QUESTION: How far do the edges of a bar shift the diffusivity from a one-dimensional moisture fit?

I have a moulding compound bar with thickness h = 1 mm, width W = 10 mm and length L = 40 mm. It starts dry, and all six faces are then exposed to air at 85 °C and 85 percent relative humidity. I plot the mass gain M, divided by its saturation value M_sat, against √t and read a diffusivity from the plane-sheet formula

M/M_sat = (4/h) √(D t/π).

That formula ignores the narrow faces. How does the error depend on the three dimensions, when does the straight line bend, and would the late part of the curve serve me better?

ANSWER

The initial slope gives an apparent diffusivity

D_app = D (1 + h/L + h/W)².

For your bar D_app/D = 1.27, so divide the diffusivity from the initial slope by this factor. A fit over a finite time needs a smaller correction, and the late part of the curve a smaller one still. All three follow from one formula.

1. Premises and dimensional analysis

I take D to be constant and equal in all directions. The surface concentration jumps to its saturation value c_s at t = 0 and stays there, and the bar does not swell. Humidity then enters through c_s, and temperature through D and c_s. Since the problem is linear, c_s cancels from M/M_sat.

The seven quantities M, M_sat, D, t, h, L and W contain three independent dimensions: mass, length and time. This leaves four groups:

m = M/M_sat, τ = D t/h², a = h/L, b = h/W.

Hence m is a function of τ, a and b. At fixed shape, doubling every dimension makes each stage of uptake take four times as long. Doubling D halves the time.

2. One formula for all regimes

Let u = 1 − c/c_s be the local dryness. It starts at 1, vanishes on the faces and obeys the diffusion equation. A product of three one-dimensional solutions, one for each axis, meets all these conditions. Averaging over the volume gives

1 − m = g(τ) g(a²τ) g(b²τ),

where g is the mean dryness of a plane sheet.

To find g, measure position X in units of h from the mid-plane and take the Laplace transform in τ, with variable p. The equation U″ = pU − 1 with U = 0 at X = ±1/2 has the solution

U = (1/p) [1 − cosh(X√p)/cosh(√p/2)].

Its average over the thickness is

1/p − 2 p^(−3/2) tanh(√p/2).

Expanding tanh(√p/2) = 1 − 2 exp(−√p) + … and inverting term by term gives the short-time form

g(τ) = 1 − 4√(τ/π) + 8√τ ierfc(1/(2√τ)) − …,

with ierfc(z) = exp(−z²)/√π − z erfc(z). Because 0 < ierfc(z) < exp(−z²)/√π, the third term vanishes faster than any power of τ as τ → 0.

Expanding the initial dryness in sine modes gives the late-time form

g(τ) = (8/π²) [exp(−π²τ) + (1/9) exp(−9π²τ) + …].

3. Short times: the edge factor and the bend

Write s = 4√(τ/π), which is the plane-sheet prediction for m. When τ, a²τ and b²τ are all small, drop the ierfc terms and multiply out:

m = (1 + a + b) s − (a + b + ab) s² + ab s³.

The leading term is

M/M_sat = (4/h) √(D t/π) (1 + h/L + h/W).

It has a direct meaning. Each face absorbs 2c_s √(D t/π) per unit area, as integrating the half-space profile c_s erfc(z/(2√(D t))) over depth z shows. Adding the six faces and dividing by c_s hLW gives the same expression.

The s² term corrects for overlap near the edges. Where layers from two perpendicular faces meet, the concentration is c₁ + c₂ − c₁c₂/c_s, which is less than the sum c₁ + c₂.

If you calculate a diffusivity from a single reading with the plane-sheet formula, you get

D_sec/D = (m/s)² = [1 + a + b − (a + b + ab) s + ab s²]².

It starts at (1 + a + b)² and initially falls in proportion to √t.

For a least-squares line through the origin, with readings evenly spaced in √t up to s = w, the slope of m against s is ∫ m s ds / ∫ s² ds. Therefore

D_fit/D = [1 + a + b − (3/4)(a + b + ab) w + (3/5) ab w²]².

4. Small and large dimensions

These limits concern the initial slope.

Thickness. Define h_c = LW/(L + W), so that a + b = h/h_c.

• Thin, h ≪ h_c: D_app/D = 1 + 2h/h_c + …
• Thick, h ≫ h_c: D_app/D = (h/h_c)² (1 + 2h_c/h + …)
• Crossover, h = h_c: the narrow faces take up as much as the two broad ones, and D_app = 4D.

For your length and width, h_c = 8 mm.

Length. Keep h and W fixed.

• Long, a ≪ 1 + b: D_app/D = (1 + b)² + 2a(1 + b) + …
• Short, a ≫ 1 + b: D_app/D = a² + 2a(1 + b) + …
• Crossover, a = 1 + b: this means L = h/(1 + b), or 0.909 mm for your h and W.

In the short limit L has become the smallest dimension. The leading factor a² = (h/L)² is the penalty for putting h in the formula where L belongs.

Width. Exchange a with b and L with W. With your h and L, the crossover is at W = h/(1 + a) = 0.976 mm.

5. Late times

There are two late regimes, because the thickness can saturate long before the other directions do.

Plate-like regime: τ is large, but a²τ and b²τ are small. Then

1 − m ≈ (8/π²) exp(−π²τ) (1 − as)(1 − bs).

Suppose you obtain a diffusivity from the logarithmic slope, D_late = −(h²/π²) d ln(1 − m)/dt. Differentiation gives

D_late/D = 1 + [2/(π²√(πτ))] [a/(1 − as) + b/(1 − bs)].

For small as and bs this becomes 1 + 2(a + b)/(π^(5/2) √τ). The edge error is still of first order in a + b, but it decreases as 1/√τ.

Fully late regime: τ, a²τ and b²τ are all large. Then

1 − m ≈ (8/π²)³ exp[−π²τ(1 + a² + b²)].

The leading correction multiplies this by

1 + (1/9) [exp(−8π²τ) + exp(−8π²a²τ) + exp(−8π²b²τ)].

Now D_late/D tends to 1 + a² + b². For a cube that limit is 3, whereas the initial slope gives 9.

6. Where the time regimes meet

For one axis, equate the leading short- and late-time forms:

1 − 4√(τ/π) = (8/π²) exp(−π²τ).

They meet at τ* = 0.0533. There each differs from the full series for g by 7.9 × 10⁻⁴. The corresponding times are τ*h²/D for the thickness, τ*W²/D for the width and τ*L²/D for the length. The cubic formula for m needs t below the smallest of the three.

The bend matters earlier than a failure of the cubic formula might suggest. The s² term cancels half of the edge contribution (a + b)s when

s = (a + b)/[2(a + b + ab)].

For a and b much smaller than 1 this is close to s = 1/2.

7. Numbers for your bar

No diffusivity is given, so I use an assumed D = 5 × 10⁻¹² m²/s and an assumed M_sat = 3 mg at your temperature and humidity. The times and masses below belong to this model bar. The initial edge factor depends on your dimensions alone.

a = 0.0250
b = 0.100
1 + a + b = 1.12
h²/D = 55.6 h

Crossover times:

thickness: 2.96 h
width: 296 h
length: 4730 h

The s² term cancels half of the edge contribution at 2.62 h, before the thickness crossover.

Here is m from the plane-sheet line s, the edge-corrected line (1 + a + b)s, the cubic formula and the full series:

t = 0.5 h: plane sheet 0.214; corrected line 0.241; cubic 0.235; full 0.235
t = 2.0 h: plane sheet 0.428; corrected line 0.482; cubic 0.459; full 0.458
t = 8.0 h: plane sheet 0.856; corrected line 0.963; cubic 0.871; full 0.825

At the second time the bar has gained 1.38 mg. The third time lies beyond the thickness crossover, and the corrected line overshoots the full result.

The plot below shows M/M_sat against √t for your bar, with h = 1 mm, W = 10 mm, L = 40 mm and the assumed D = 5 × 10⁻¹² m²/s. The full result starts along the edge-corrected line and bends away from it before the thickness crossover at 2.96 h. Later it drops below the plane-sheet line as well.

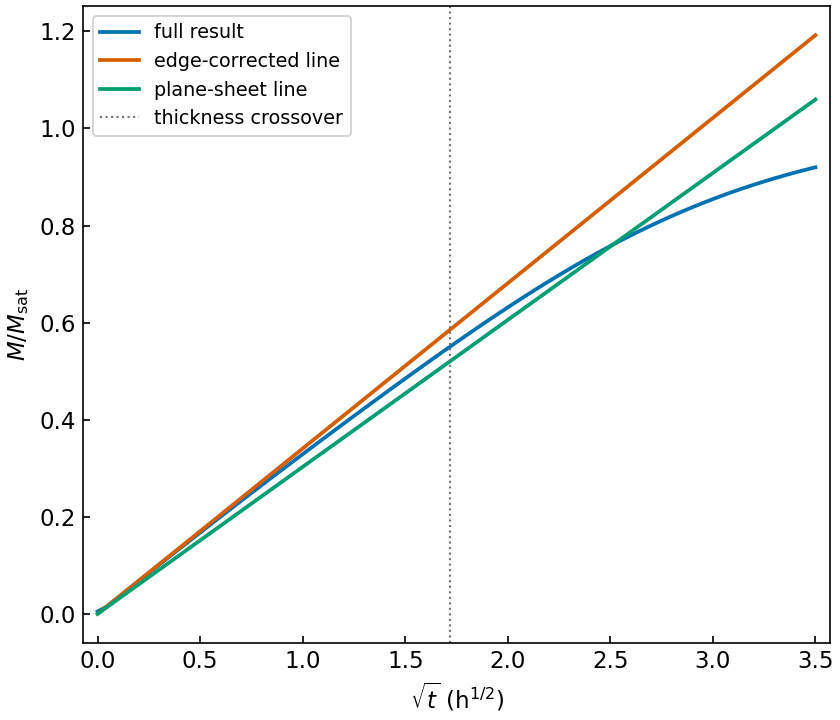

Now compare the ways of extracting D:

initial slope: D_app/D = 1.27
single reading at 2.0 h: D_sec/D = 1.15
line through the origin, fitted up to 2.0 h: D_fit/D = 1.18
logarithmic slope at 8.0 h: D_late/D = 1.04

If you divide the fitted value by the initial factor (1 + a + b)², you get 0.929 D, which is too low. Use the fit-window formula instead. Since w contains D, start from D = D_fit/(1 + a + b)², compute w, correct D and repeat until it settles.

The logarithmic slope has the smallest edge error of these four. Your bar does not reach the fully late regime with any useful signal: when the length crosses over, the thickness factor exp(−π²τ) has an exponent of −841.

Edges also shorten the time to reach a given uptake. In the plate-like regime, setting ln[(1 − as)(1 − bs)] ≈ −(a + b)s gives

τ_m ≈ τ₀ − (a + b)(4/π²) √(τ₀/π), with τ₀ = ln[8/(π²(1 − m))]/π².

For m = 90 percent, the plane-sheet time is 11.8 h. The first-order edge correction gives 11.0 h, and solving the plate-like formula numerically gives 11.0 h.

8. Choosing a sample that needs no correction

To keep the initial-slope error below a fraction ε, require

h/L + h/W < √(1 + ε) − 1.

For a square plate this means a side longer than 2h/[√(1 + ε) − 1]. With ε = 5 percent and your thickness, the side must exceed 81.0 mm. For a smaller sample, record all three dimensions and apply the correction for the part of the curve you fitted.